\paragraph{Comment 1. Premises and the undisturbed state.}
Let $y\ge 0$ be the height above a flat wafer and $x$ the lateral distance from the centre of a mask stripe of width $w$. The stripe is infinitely long, so nothing depends on the third coordinate. One gallium species of concentration $n(x,y)$ limits the growth. It diffuses with constant $D$ through a stagnant gas layer, in steady state and without gas-phase reaction. The open surface consumes it at the rate $kn$ per unit area, the mask consumes none, and there is no surface migration. Therefore
\begin{equation}
\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial y^2}=0,\qquad
D\,\frac{\partial n}{\partial y}\Big|_{y=0}=
\begin{cases} k\,n, & |x|>w/2,\\ 0, & |x|<w/2. \end{cases}
\label{eq:bvp}
\end{equation}
The derivative carries a plus sign because $D\,\partial n/\partial y$ is the flux directed down onto the wafer. Without a mask, the solution that depends on $y$ alone is linear, and the surface condition fixes its slope:
\begin{equation}
n_{\rm flat}(y)=n_0\left(1+\frac{y}{L}\right),\qquad L=\frac{D}{k}.
\label{eq:flat}
\end{equation}
The layer is first taken as the half-space $y>0$, with the supply flux $kn_0$ held fixed. Comment 9 restores a finite thickness.

\paragraph{Comment 2. The relative excess growth is the perturbation itself.}
Write $n=n_{\rm flat}+n_0u$, where $u$ is bounded and tends to zero far from the stripe. The growth rate on the open surface is proportional to $kn(x,0)$, with the same factor everywhere. The relative excess is therefore
\begin{equation}
\frac{kn(x,0)-kn_0}{kn_0}=u(x,0).
\label{eq:excess}
\end{equation}
The factor that converts flux to film thickness cancels.

\paragraph{Comment 3. One boundary condition for mask and open surface.}
Insert $n=n_{\rm flat}+n_0u$ into \eqref{eq:bvp}. On the open surface $\partial u/\partial y=u/L$. On the mask $\partial u/\partial y=-1/L$, because the slope of the flat profile has to be cancelled. Subtracting $u/L$ on both parts gives a single condition,
\begin{equation}
\frac{\partial u}{\partial y}-\frac{u}{L}=-s(x)\quad (y=0),\qquad
s(x)=\begin{cases}(1+u)/L, & |x|<w/2,\\ 0, & |x|>w/2.\end{cases}
\label{eq:source}
\end{equation}
The mask thus acts as a source on a surface that consumes everywhere. The term $u$ inside $s$ compensates for the consumption that the left side wrongly ascribes to the mask.

\paragraph{Comment 4. Solving for a given source.}
Use the convention $\hat u(q)=\int_{-\infty}^{\infty}u(x,0)\,e^{-iqx}\,dx$. Laplace's equation gives each lateral wave the height dependence $e^{-|q|y}$ or $e^{+|q|y}$, and boundedness removes the second. Condition \eqref{eq:source} becomes $-(|q|+1/L)\hat u=-\hat s$, so
\begin{equation}
\hat u(q)=\frac{\hat s(q)}{|q|+1/L}.
\label{eq:uhat}
\end{equation}
In the inverse transform the two signs of $q$ combine into a cosine. With $q=t/L$,
\begin{equation}
u(x,0)=\frac1\pi\int_{-w/2}^{w/2}s(x')\,g\!\left(\frac{|x-x'|}{L}\right)dx',\qquad
g(z)=\int_0^\infty\frac{\cos zt}{1+t}\,dt .
\label{eq:green}
\end{equation}
The substitution leaves no power of $L$ behind, since $dq/(q+1/L)=dt/(t+1)$.

The prefactor $1/\pi$ can be checked in space. Concentrate the source into a line, $s=(w/L)\,\delta(x)$. At height $y>0$ the field then contains the extra factor $e^{-ty/L}$ under the integral, and
\begin{equation}
u-L\frac{\partial u}{\partial y}
=\frac{w}{\pi L}\int_0^\infty\cos\!\left(\frac{xt}{L}\right)e^{-yt/L}\,dt
=\frac{w}{\pi}\,\frac{y}{x^2+y^2}.
\label{eq:poisson}
\end{equation}
The integral of the right side over all $x$ is $w$ at every height. As $y\to0$ it becomes $w\,\delta(x)=L\,s(x)$, as \eqref{eq:source} demands.

\paragraph{Comment 5. A form of $g$ that shows its sign and shape.}
The cosine integral converges for $z>0$, but its integrand changes sign. Write it as the real part of $\int_0^\infty e^{izt}/(1+t)\,dt$ and rotate the path to $t=ip$, $p>0$. The pole at $t=-1$ lies outside the first quadrant, and the large arc contributes nothing by Jordan's lemma. The rotated integrand is $i\,e^{-zp}/(1+ip)$, whose real part gives
\begin{equation}
g(z)=\int_0^\infty\frac{p\,e^{-zp}}{1+p^2}\,dp .
\label{eq:laplace}
\end{equation}
Hence $g$ is positive, decreasing and convex for $z>0$. The companion function
\begin{equation}
f(z)=\int_0^\infty\frac{e^{-zp}}{1+p^2}\,dp,\qquad f'(z)=-g(z),\qquad f(0)=\frac{\pi}{2},
\label{eq:f}
\end{equation}
supplies the integrals of $g$ that are needed below.

\paragraph{Comment 6. Why $1+u$ may be replaced by 1 on the mask.}
Inserting $s$ from \eqref{eq:source} in \eqref{eq:green} gives an integral equation for $u$ on the mask:
\begin{equation}
u(x,0)=\frac{1}{\pi L}\int_{-w/2}^{w/2}g\!\left(\frac{|x-x'|}{L}\right)\bigl[1+u(x',0)\bigr]dx'.
\label{eq:inteq}
\end{equation}
The kernel diverges logarithmically at $x=x'$, so the smallness of $u$ needs an argument. Let $b=w/(2L)$. Since $g$ decreases with distance, the integral of the kernel over the mask is largest for $x=0$, where it equals
\begin{equation}
\varepsilon=\frac{2}{\pi}\int_0^{b}g(z)\,dz=1-\frac{2}{\pi}f(b)<1 .
\label{eq:eps}
\end{equation}
Repeated insertion of \eqref{eq:inteq} into itself therefore converges. Every term is positive, and the $m$-th is at most $\varepsilon^m$. Summing the geometric series yields
\begin{equation}
1\le 1+u(x,0)\le\frac{1}{1-\varepsilon}\qquad(|x|<w/2).
\label{eq:maskbound}
\end{equation}
With the small-$z$ form of $g$ from Comment 8,
\begin{equation}
\varepsilon\simeq\frac{w}{\pi L}\left(\ln\frac{2L}{w}+1-\gamma\right),
\label{eq:epssmall}
\end{equation}
where $\gamma$ is Euler's constant. This tends to zero with $w/L$, because the factor $w/L$ outweighs the logarithm. So $w\ll L$ is the condition under which the source strength $\int s\,dx$ tends to $w/L$.

\paragraph{Comment 7. From a stripe to a line, with limits on both sides.}
Now take $x>w/2$ and $z=x/L$. The mean of a convex function over an interval is at least its value at the centre and at most the mean of its two end values. Apply this to $g$ between $z-b$ and $z+b$, and use \eqref{eq:maskbound} inside \eqref{eq:inteq}:
\begin{equation}
\frac{w}{\pi L}\,g(z)\;\le\;u(x,0)\;\le\;\frac{w}{\pi L}\,\frac{g(z-b)+g(z+b)}{2(1-\varepsilon)} .
\label{eq:bracket}
\end{equation}
It remains to show that the upper limit approaches the lower one. Put $p=v/z$ in \eqref{eq:laplace}:
\begin{equation}
z^2g(z)=\int_0^\infty v\,e^{-v}\,\frac{z^2}{z^2+v^2}\,dv .
\label{eq:monotone}
\end{equation}
This increases with $z$, so $(z-b)^2g(z-b)\le z^2g(z)$. Since $b/z=w/(2x)$ and $g(z+b)\le g(z-b)$,
\begin{equation}
\frac{g(z-b)+g(z+b)}{2}\le\frac{g(z)}{\left(1-w/2x\right)^2}.
\label{eq:uniform}
\end{equation}
For $w\ll L$ and $w\ll x$ both corrections vanish, whatever the ratio $x/L$. The far-field result is
\begin{equation}
\boxed{\;u(x,0)\simeq\frac{w}{\pi L}\,g\!\left(\frac{x}{L}\right),\qquad
g(z)=\int_0^\infty\frac{\cos zt}{1+t}\,dt\;}
\label{eq:result}
\end{equation}
Within the half-space model, \eqref{eq:bracket} also shows that this expression approaches the full solution from below.

\paragraph{Comment 8. The logarithm and the inverse square.}
For small $z$, substitute $v=z(1+t)$ in the cosine integral and expand $\cos(v-z)$:
\begin{equation}
g(z)=-\cos z\,\mathrm{Ci}(z)+\sin z\left[\frac{\pi}{2}-\mathrm{Si}(z)\right].
\label{eq:cisi}
\end{equation}
Here $\mathrm{Si}(z)=\int_0^z(\sin v/v)\,dv$ and $\mathrm{Ci}(z)=-\int_z^\infty(\cos v/v)\,dv=\gamma+\ln z+O(z^2)$. Therefore
\begin{equation}
g(z)=-\ln z-\gamma+\frac{\pi z}{2}+O(z^2\ln z),\qquad
u\simeq\frac{w}{\pi L}\left(\ln\frac{L}{x}-\gamma\right)\quad(w\ll x\ll L).
\label{eq:log}
\end{equation}
For large $z$, use $1/(1+p^2)=1-p^2/(1+p^2)$ in \eqref{eq:laplace}. The first term integrates to $1/z^2$. The second lowers it by a positive amount smaller than $\int_0^\infty p^3e^{-zp}dp=6/z^4$. Thus
\begin{equation}
\frac{1}{z^2}-\frac{6}{z^4}<g(z)<\frac{1}{z^2},\qquad
u\simeq\frac{wL}{\pi x^2}\quad(x\gg L).
\label{eq:tail}
\end{equation}
The tail is algebraic, so $L$ is the crossover length between two laws and no exponential decay length.

The scaled distance $z=x/L$ is varied across the crossover, and the full $g(z)$ is plotted with its small-$z$ form from \eqref{eq:log}, including the linear term, and its large-$z$ form $1/z^2$. The full curve follows the first form well below $x=L$ and the second well above it. Around $x=L$ it lies clearly below both.

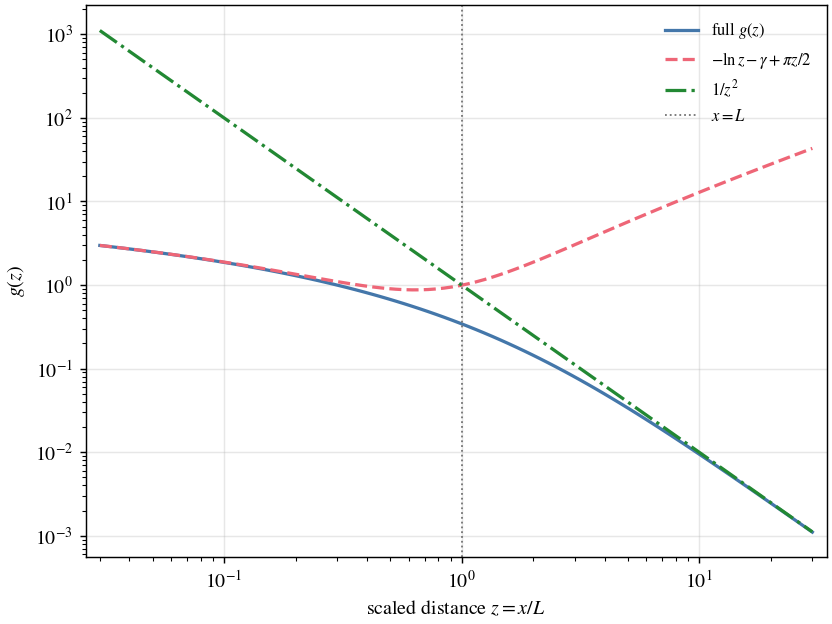

\paragraph{Comment 9. How thick the diffusion layer has to be.}
Let the concentration be held at $n_0(1+H/L)$ at height $H$. Then $u(x,H)=0$, the wave $e^{-|q|y}$ is replaced by $\sinh[|q|(H-y)]/\sinh(|q|H)$, and the denominator in \eqref{eq:uhat} becomes $|q|\coth(|q|H)+1/L$. For $q>0$ the response falls by
\begin{equation}
\frac{1}{q+1/L}-\frac{1}{q\coth qH+1/L}
\le L^2q\,(\coth qH-1)=\frac{2L^2q}{e^{2qH}-1},
\label{eq:Hdiff}
\end{equation}
because each denominator is at least $1/L$. Multiply by the source strength $w/L$ and by $1/\pi$, bound the cosine by 1, and use $\int_0^\infty 2q\,(e^{2qH}-1)^{-1}dq=\pi^2/(12H^2)$. The change $\Delta u$ of the line-source result \eqref{eq:result} obeys
\begin{equation}
|\Delta u|\le\frac{\pi wL}{12H^2}.
\label{eq:Hbound}
\end{equation}
Relative to the tail \eqref{eq:tail} this is at most $\pi^2x^2/(12H^2)$. A thick layer therefore means $H\gg L$ and also $H\gg x$.

\paragraph{Comment 10. Where the material refused by the mask goes.}
At $q=0$, \eqref{eq:uhat} reads $\int_{-\infty}^{\infty}u\,dx=L\int s\,dx=\int_{-w/2}^{w/2}(1+u)\,dx$. Removing the mask's share of $u$ from both sides leaves
\begin{equation}
\int_{|x|>w/2}u(x,0)\,dx=w .
\label{eq:budget}
\end{equation}
In the half-space model, all material that would have landed on the stripe is found on the open surface. Result \eqref{eq:result} respects this: continued over all $x$, its integral is $2(w/\pi L)\,L\int_0^\infty g\,dz=w$ by \eqref{eq:f}.

\paragraph{Comment 11. Numbers for a gallium species.}
Take $L=$ 150 $\mu$m and a stripe of width $w=$ 2 $\mu$m. The diffusion layer has an assumed thickness $H=$ 10 mm. Since $D$ and $k$ enter the relative excess through $L$ alone, neither is needed separately. The table lists the result \eqref{eq:result} and the upper limit from \eqref{eq:bracket}, both for the half-space.

\begin{center}
\begin{tabular}{cccc}
$x$ ($\mu$m) & $g(x/L)$ & excess (\%) & upper limit (\%)\\ \hline
15 & 1.87 & 0.792 & 0.812\\
150 & 0.343 & 0.146 & 0.149\\
1500 & 0.00949 & 0.00403 & 0.00412
\end{tabular}
\end{center}

In the first row the logarithmic form \eqref{eq:log} gives 0.732 \%. In the last row the inverse-square form \eqref{eq:tail} gives 0.00424 \%. The mask correction is governed by $\varepsilon=$ 0.0231, and the upper limit exceeds the tabulated excess in the first row by 2.5 \% of that excess. The finite layer thickness changes the line-source value in the last row by at most 2.0 \% of itself, and the rows above by a smaller fraction, since the bound \eqref{eq:Hbound} is the same for all $x$ while the excess grows towards the stripe. At $x=$ 15 $\mu$m, the model gallium species thus produces an excess growth of 0.792 \%.